# Weak-localisation magnetoconductance of a two-valley electron gas with slow valley mixing

## Problem

A two-valley model of a high-mobility Si/SiGe quantum well has sheet density $n$ = 4 × 10¹¹ cm$^{-2}$ and mobility $\mu$ = 5 × 10⁴ cm$^2$ V$^{-1}$ s$^{-1}$. Its assumed parameters are

- effective mass $m$ = 0.2 $m_e$,
- phase-coherence time $\tau_\varphi$ = 1 ns,
- valley-mixing time $\tau_v$ = 4 ns, where $1/\tau_v$ is the rate at which an electron leaves its valley for the other one.

A field $B$ = 0.05 mT is applied normal to the plane. Find $\Delta\sigma=\sigma(B)-\sigma(0)$ and the effective prefactor $\alpha$, defined by

$$\Delta\sigma=\alpha\,G_0\,f(B_\varphi/B),\qquad G_0=\frac{e^2}{2\pi^2\hbar},\qquad f(x)=\psi(\tfrac12+x)-\ln x .$$

Here $\psi$ is the digamma function, $e>0$, and $\sigma$ is the sheet conductivity summed over spins and valleys.

**Premises.** The valleys are equally populated, and each valley eigenstate is invariant under time reversal. Pairs of amplitudes in different valleys contribute nothing. There is no spin-orbit coupling or spin-dependent scattering. Motion is diffusive, with $\tau\ll\tau_\varphi,\tau_v$ for the momentum relaxation time $\tau$, and the interference correction is taken to leading order in $1/(k_Fl)$, where $l$ is the mean free path.

## Result

With diffusion coefficient $D$, define

$$B_\varphi=\frac{\hbar}{4eD\tau_\varphi},\qquad B_v=\frac{\hbar}{4eD\tau_v}.$$

Then

$$\boxed{\Delta\sigma=G_0\left[f\!\left(\frac{B_\varphi}{B}\right)+f\!\left(\frac{B_\varphi+2B_v}{B}\right)\right]}$$

For the data above, $\Delta\sigma$ = 5.20 × 10⁻⁶ S and $\alpha$ = 1.58.

## Proof

**Valley modes.** A closed path and its time reverse pass through the same valleys in opposite order. Starting from the same state, they reach the same final state if the initial and final valleys coincide. The correction therefore contains the trace of the valley propagator $e^{-Mt}$, with

$$M=\begin{pmatrix}\tau_\varphi^{-1}+\tau_v^{-1}&-\tau_v^{-1}\\-\tau_v^{-1}&\tau_\varphi^{-1}+\tau_v^{-1}\end{pmatrix}.$$

Its eigenvalues are $\Gamma_1=1/\tau_\varphi$ and $\Gamma_2=1/\tau_\varphi+2/\tau_v$. The leading-order (Cooperon) correction, including both spins, is

$$\delta\sigma(B)=-\frac{2e^2D}{\pi\hbar}\int dt\,W_B(t)\left(e^{-\Gamma_1t}+e^{-\Gamma_2t}\right),$$

where $W_B$ is the return density of the pair of paths.

**Magnetic field.** The pair diffuses as a particle of charge magnitude $2e$. Its Landau levels replace $Dq^2$ by $(4eBD/\hbar)(N+\tfrac12)$, with $eB/(\pi\hbar)$ states per area in each level. Summing the geometric series gives

$$W_B(t)=\frac{eB}{\pi\hbar}\sum_{N=0}^{\infty}e^{-4eBDt(N+1/2)/\hbar}=\frac{eB}{2\pi\hbar\,\sinh(2eBDt/\hbar)},$$

which tends to $W_0=1/(4\pi Dt)$ as $B\to0$.

**Time integral.** Subtract the zero-field correction and put $u=4eBDt/\hbar$. The difference converges at short times, so in the diffusive limit $4eBD\tau/\hbar\to0$ the lower bound becomes zero. A mode of rate $\Gamma$ contributes

$$G_0\int_0^\infty\!du\left[\frac1u-\frac{1}{2\sinh(u/2)}\right]e^{-xu},\qquad x=\frac{\hbar\Gamma}{4eBD}.$$

The standard integrals

$$\psi(z)=\int_0^\infty\!\left[\frac{e^{-u}}u-\frac{e^{-zu}}{1-e^{-u}}\right]du,\qquad \ln x=\int_0^\infty\!\frac{e^{-u}-e^{-xu}}u\,du,$$

taken at $z=\tfrac12+x$, show that this contribution equals $G_0f(x)$. Inserting $\Gamma_1$ and $\Gamma_2$ gives the boxed formula. ∎

**Limits of the prefactor.** Since $\sinh(u/2)>u/2$ for $u>0$, the bracket is positive, so $f$ is positive and decreasing. Hence $1<\alpha<2$ for finite $\tau_v$. Isolated valleys ($B_v\to0$) give $\alpha=2$. Strong mixing ($B_v\gg B_\varphi,B$) gives $\alpha\to1$, because $f(x)\to0$ as $x\to\infty$.

At small $u$ the bracket is $u/24+O(u^3)$, so $f(x)\to1/(24x^2)$ at large $x$. Therefore

$$\alpha\to1+\left(1+\frac{2\tau_\varphi}{\tau_v}\right)^{-2}\qquad(B\to0).$$

## Numerical solution

1. **Diffusion.** Two spins and two valleys give $k_F^2=\pi n$. With $\tau=m\mu/e$ and $v_F=\hbar k_F/m$,

   $$D=\frac{v_F^2\tau}{2}=\frac{\pi\hbar^2n\mu}{2me}.$$

   Thus $\tau$ = 5.69 ps and $D$ = 120 cm$^2$ s$^{-1}$. The expansion parameters are $1/(k_Fl)$ = 0.0242 and $4eBD\tau/\hbar$ = 0.0207.

2. **Characteristic fields.** $B_\varphi$ = 0.0137 mT and $B_v$ = 0.00344 mT.

3. **Mode functions.** The arguments are $x_1=B_\varphi/B$ = 0.275 and $x_2=(B_\varphi+2B_v)/B$ = 0.412. They give $f(x_1)$ = 0.267 and $f(x_2)$ = 0.154.

4. **Conductivity.** With $G_0$ = 1.23 × 10⁻⁵ S, the model yields:

| Valley mixing | $\alpha$ | $\Delta\sigma$ (S) |
|---|---|---|
| none | 2 | 6.59 × 10⁻⁶ |
| $\tau_v$ as assumed | 1.58 | 5.20 × 10⁻⁶ |
| strong-mixing limit | 1 | 3.29 × 10⁻⁶ |

For the same times, the zero-field limit of the prefactor is 1.44. A constant $\alpha$ therefore does not describe this model between zero field and $B$.

This rise of the prefactor from its zero-field limit is plotted against the magnetic field for three valley-mixing times, with $\tau_\varphi$ = 1 ns and the given density and mobility held fixed. For $\tau_v$ = 4 ns, $\alpha$ leaves its low-field plateau at 1.44 and reaches 1.58 at the given field. Faster valley mixing lowers $\alpha$ at every field shown.

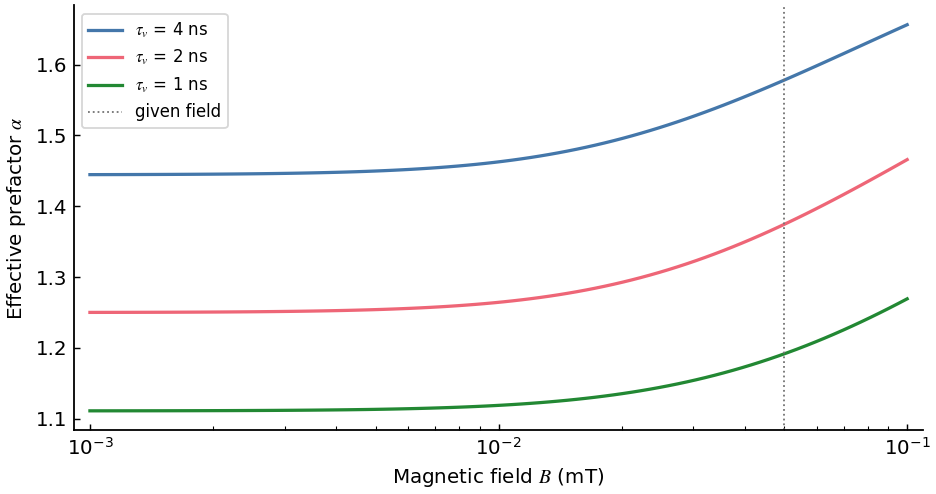

